Weight spread after program and verify: inferring the cell parameters

A charge-trap cell that is read below threshold stores an analogue weight as its drain current. Programming in steps leaves the threshold up to one step above the verify level, and the current law turns this overshoot into a weight error. The problem is to separate this quantisation error from a disturbance that does not depend on the step, starting from the weight spreads of three programming runs.

1. The model cell

The results hold under four premises.

(a) At fixed gate and drain read voltages every cell is subthreshold and carries the current

  I = I₀ exp[q(V_G − V_T)/(nkT)].

Here V_G is the gate voltage, V_T the threshold, q the elementary charge, k the Boltzmann constant, T the temperature and n the slope factor. I₀ and n are the same for all cells and do not change with programming.

(b) Each program pulse raises V_T by the same step D, so D is a step of the threshold and not of the pulse amplitude. A noise-free verify follows each pulse and stops the programming as soon as V_T reaches or passes the verify level V_V. A cell that starts below V_V therefore ends at V_V + uD with 0 ≤ u < 1. We take u to be uniformly distributed over the cells.

(c) Between the last verify and the read, the threshold is disturbed by an amount sz. The variable z is Gaussian with mean 0 and variance 1 and is independent of u. The standard deviation s is the same for all steps.

(d) Different cells are statistically independent.

We define the weight w as the read current divided by the current of a cell whose threshold equals V_V. The first three premises give

  w = exp(−au − bz),  a = qD/(nkT),  b = qs/(nkT).  (1)

The spread r is the standard deviation of w divided by its mean. A factor common to all weights cancels from r.

2. The data and the problem

The readings below were made for this exercise and are rounded as data are. The parameters inferred from them describe the model cell. Each run uses its own group of N = 4000 cells at T = 300 K.

  Run 1:  D₁ = 20 mV,  r₁ = 16.3 %
  Run 2:  D₂ = 50 mV,  r₂ = 30.2 %
  Run 3:  D₃ = 100 mV,  r₃ = 56.0 %

The three steps share one relative calibration error, with standard deviation σ_D = 1 %. The temperature reading, also shared, has a standard error σ_T = 1 K. These two errors are independent of each other and of the spreads.

Find n and s, with their standard errors, from runs 1 and 2, and check the model against run 3. Then find the quantisation error at the working step of 50 mV, and the step that would bring the total spread down to 15 %.

3. From parameters to spread

Angle brackets denote the average over u and z. Since the two are independent, each moment Mⱼ = ⟨wʲ⟩ is a product of two averages. The uniform variable gives ∫₀¹ exp(−jau) du = [1 − exp(−ja)]/(ja). Completing the square in the Gaussian integral gives ⟨exp(−jbz)⟩ = exp(j²b²/2). Hence

  Mⱼ = exp(j²b²/2) [1 − exp(−ja)]/(ja).  (2)

By definition 1 + r² = M₂/M₁². We insert (2) and factor 1 − exp(−2a) into [1 − exp(−a)][1 + exp(−a)]. One factor cancels, and the remaining ratio [1 + exp(−a)]/[1 − exp(−a)] is coth(a/2), so

  1 + r² = (a/2) coth(a/2) exp(b²).  (3)

Setting b = 0 leaves the relative variance due to the step, which defines the quantisation error r_q:

  r_q² = (a/2) coth(a/2) − 1 = a²/12 − a⁴/720 + …  (4)

For fine steps, a ≪ 1, r_q therefore tends to a/√12. Letting a tend to 0 in (3) instead leaves the floor r₀ set by the disturbance, with r₀² = exp(b²) − 1. The two combine as 1 + r² = (1 + r_q²)(1 + r₀²).

A logarithm turns this product into a sum:

  y ≡ ln(1 + r²) = g(a) + b²,  g(a) = ln[(a/2) coth(a/2)].  (5)

The response of g to a relative change of a is

  h(a) ≡ a dg/da = 1 − a/sinh a.  (6)

The power series of (sinh a)/a has positive coefficients, so h rises monotonically from 0 to 1 as a goes from 0 to infinity. Since h is positive, g also rises monotonically, starting from g(0) = 0.

The spread depends on D, s, n and T through a and b. Multiplying D, s and n by one factor changes neither a nor b, so the inferred n and s inherit the calibration of the step.

4. From spreads to parameters

Let a₁, a₂ and a₃ be the values of a in the three runs, and put ρ = D₁/D₂, so that a₁ = ρa₂. The term b² is the same in every run and drops out of the difference

  y₂ − y₁ = g(a₂) − g(ρa₂).  (7)

The derivative of the right side with respect to ln a₂ is h(a₂) − h(ρa₂), which is positive because ρ < 1. The right side tends to 0 for small a₂. For large a₂ both hyperbolic cotangents tend to 1, and it tends to ln(1/ρ). Equation (7) thus has a unique positive root if 0 < y₂ − y₁ < ln(1/ρ), and none otherwise. From this root,

  n = qD₂/(a₂kT),  b² = y₁ − g(ρa₂),  s = bD₂/a₂.  (8)

The data must also give b² ≥ 0 for the model to describe them.

The readings yield y₁ = 0.02622 and y₂ = 0.08728. Their difference, 0.06106, lies between 0 and ln(1/ρ) = 0.916, so the root exists. Replacing g(a) by its leading term a²/12 gives the starting value a₂ ≈ √[12(y₂ − y₁)/(1 − ρ²)] = 0.934. Solving (7) numerically gives a₂ = 0.9627, and hence a₁ = 0.3851. Equation (8) then gives b² = 0.0140, which is positive, and

  n = 2.01,  s = 6.1 mV.

If the disturbance is left out, each run is inverted separately through g(a) = y. This assigns the whole spread to the step, which overestimates a and so underestimates n. Run 1 then gives n = 1.37 and run 2 gives n = 1.83, two different values for a quantity that premise (a) makes common to both.

5. Errors of the readings

All errors below are carried to first order, and ± denotes one standard error.

A run averages over a finite number of cells. Let m₁ and m₂ be its sample means of w and w². The reported spread is defined by r² = m₂/m₁² − 1, so the reading is y = ln m₂ − 2 ln m₁. Its deviation from the population value is

  δy = (m₂ − M₂)/M₂ − 2(m₁ − M₁)/M₁.

This is the sample mean of X = w²/M₂ − 2w/M₁ + 1, a variable with ⟨X⟩ = 0. For N independent cells the variance of δy is v/N, where v = ⟨X²⟩. Expanding the square gives

  v = M₄/M₂² − 4M₃/(M₁M₂) + 4M₂/M₁² − 1.  (9)

We evaluate v from (2) with the inferred a and b of each run.

We treat rounding as a further independent error, uniform over one unit of the last digit, Δr = 0.1 percentage points. Its variance in r is (Δr)²/12. Since dy/dr = 2r/(1 + r²), the variance of a reading y is

  σ² = v/N + [2r/(1 + r²)]² (Δr)²/12.  (10)

The two contributions, each written as a standard deviation, and their combination are:

  Run 1:  sampling 5.6 × 10⁻⁴,  rounding 9.2 × 10⁻⁵,  σ₁ = 5.7 × 10⁻⁴
  Run 2:  sampling 0.0015,  rounding 1.6 × 10⁻⁴,  σ₂ = 0.0015
  Run 3:  sampling 0.0041,  rounding 2.5 × 10⁻⁴,  σ₃ = 0.0041

Sampling is the larger contribution in each run. The runs use different cells, so their errors are independent.

6. How the errors reach n and s

A common calibration error leaves ρ unchanged, so a₁ and a₂ vary by the same relative amount. Write h₁ = h(a₁), h₂ = h(a₂) and H = h₂ − h₁. Varying (5) for the two runs gives

  δy₁ = h₁ δa₂/a₂ + δ(b²),
  δy₂ = h₂ δa₂/a₂ + δ(b²).

The solution of this pair is

  δa₂/a₂ = (δy₂ − δy₁)/H,  δ(b²) = (h₂ δy₁ − h₁ δy₂)/H.  (11)

Here h₁ = 0.0243, h₂ = 0.139 and H = 0.115. The relative standard error of a₂ is therefore √(σ₁² + σ₂²)/H = 1.4 %, and the standard error of b² is √(h₂²σ₁² + h₁²σ₂²)/H = 7.6 × 10⁻⁴. If the two steps were brought together, H would tend to zero and both errors would grow without bound.

Let ε be the relative error of the step values used in (8), and δT the error of the temperature used there. Logarithmic differentiation of (8), followed by (11), gives

  δn/n = (δy₁ − δy₂)/H + ε − δT/T,
  δs/s = c₁ δy₁ − c₂ δy₂ + ε,  (12)

with c₁ = [1 + h₂/(2b²)]/H = 52.1 and c₂ = [1 + h₁/(2b²)]/H = 16.3. The temperature does not enter s, because s = bD₂/a₂ is fixed by the step and the two spreads. Adding the variances of the independent terms gives

  (σ_n/n)² = (σ₁² + σ₂²)/H² + σ_D² + (σ_T/T)²,
  (σ_s/s)² = c₁²σ₁² + c₂²σ₂² + σ_D².  (13)

For n the three contributions are 1.4 % from the spreads, 1 % from the step and 0.33 % from the temperature. The spreads contribute most. The inferred parameters are

  n = 2.009 ± 0.035,
  s = 6.14 ± 0.24 mV.

These two errors are correlated. By (12), a high reading in run 1 raises both parameters, a high reading in run 2 lowers both, and an overstated step raises both. The covariance of the relative errors is (c₁σ₁² + c₂σ₂²)/H + σ_D². Dividing it by the product of σ_n/n and σ_s/s gives a correlation coefficient of 0.82.

7. The check against run 3

For any step D on the same calibration, a = a₂D/D₂, and (5) predicts y. The error of this prediction is h(a) δa₂/a₂ + δ(b²). Substituting (11) expresses it through the independent readings:

  δy = (1 − λ) δy₁ + λ δy₂,  λ = [h(a) − h₁]/H.  (14)

Neither ε nor δT appears, so the check is independent of both calibrations.

For run 3, a₃ = 1.93 and λ = 3.50. The prediction is y = 0.2697 ± 0.0055, which corresponds to a spread of 55.6 %. The reading is y₃ = 0.2728 ± 0.0041. Run 3 was not used in the inversion, so the variances of reading and prediction add. Their difference is 0.0031 ± 0.0068, and the model agrees with run 3 within one standard error.

8. Consequences for the stored weight

Differentiating (4) gives δr_q = (1 + r_q²) h₂ (δa₂/a₂)/(2r_q) at the working step. For the floor, δr₀ = exp(b²) δ(b²)/(2r₀). With the errors found from (11),

  r_q = 27.6 ± 0.4 % at D = 50 mV,
  r₀ = 11.9 ± 0.3 %.

Quantisation is thus the larger part of the spread at this step. The fine-step form a₂/√12 gives 27.8 % in place of r_q.

The step D is varied in the figure, which shows the total spread r from (3) and the quantisation error r_q from (4) at fixed n = 2.01, s = 6.1 mV and T = 300 K. The total spread levels off at the floor r₀ for fine steps, while quantisation becomes the larger part above about 21 mV. The curve for r passes through runs 1 and 2 by construction, so only run 3 tests it.

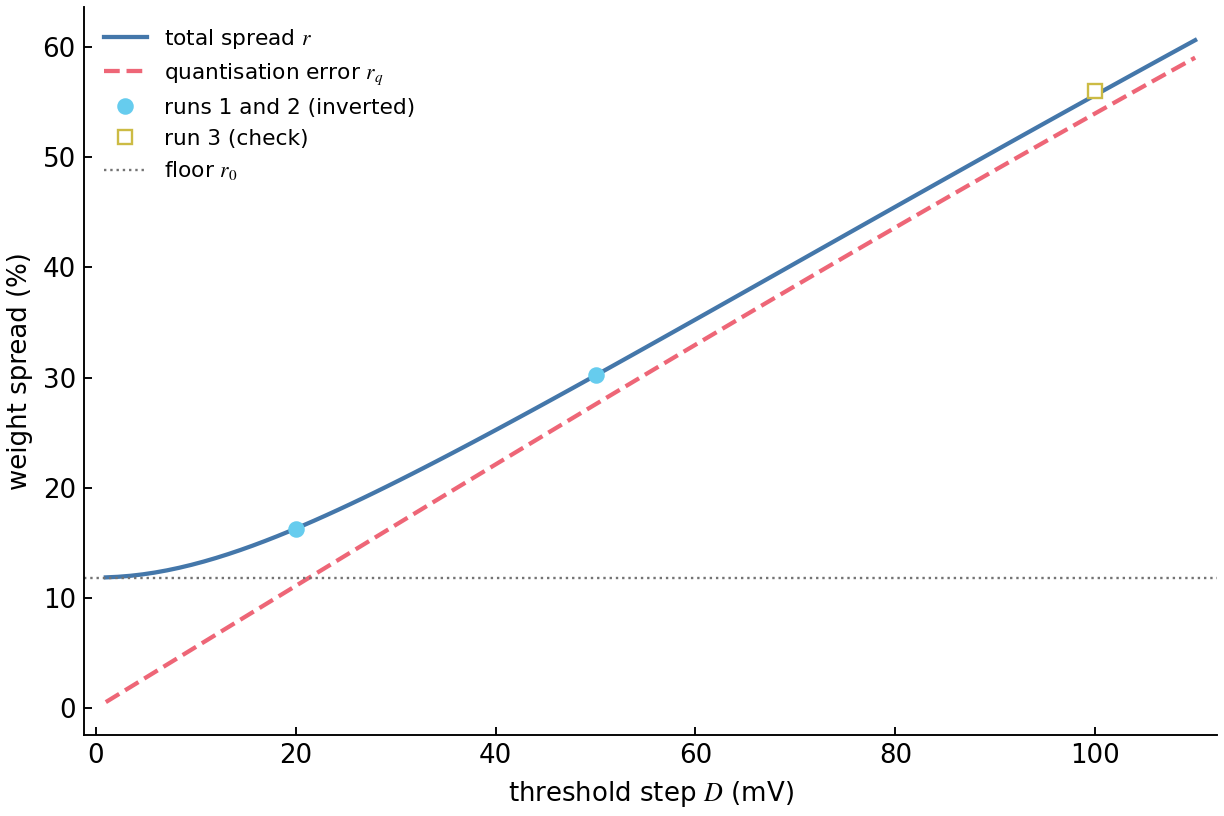

The overshoot also shifts the mean weight, which by (2) is M₁ = 0.647 at the working step. By premise (b), u is uniformly distributed at the chosen verify level. Lowering that level by (nkT/q) ln(1/M₁) = 22.6 mV therefore scales the distribution of currents by 1/M₁ and puts the mean on the original target. The spread is unchanged, and r is then the root-mean-square error relative to that target.

Because g rises from zero without bound, a required spread r* can be reached with a positive step if and only if r* > r₀. The required r* = 15 % meets this condition. Solving g(a*) = ln(1 + r*²) − b² gives a* = 0.316, and the step is D* = D₂a*/a₂. An error δy in the prediction at this step must be offset by a change h(a*) δD*/D* = −δy. With the calibration error included,

  δD*/D* = −[(1 − λ) δy₁ + λ δy₂]/h(a*) + ε,

where λ = −0.068 is evaluated at a*. The model cell therefore reaches the required spread with a step of D* = 16.4 ± 0.6 mV.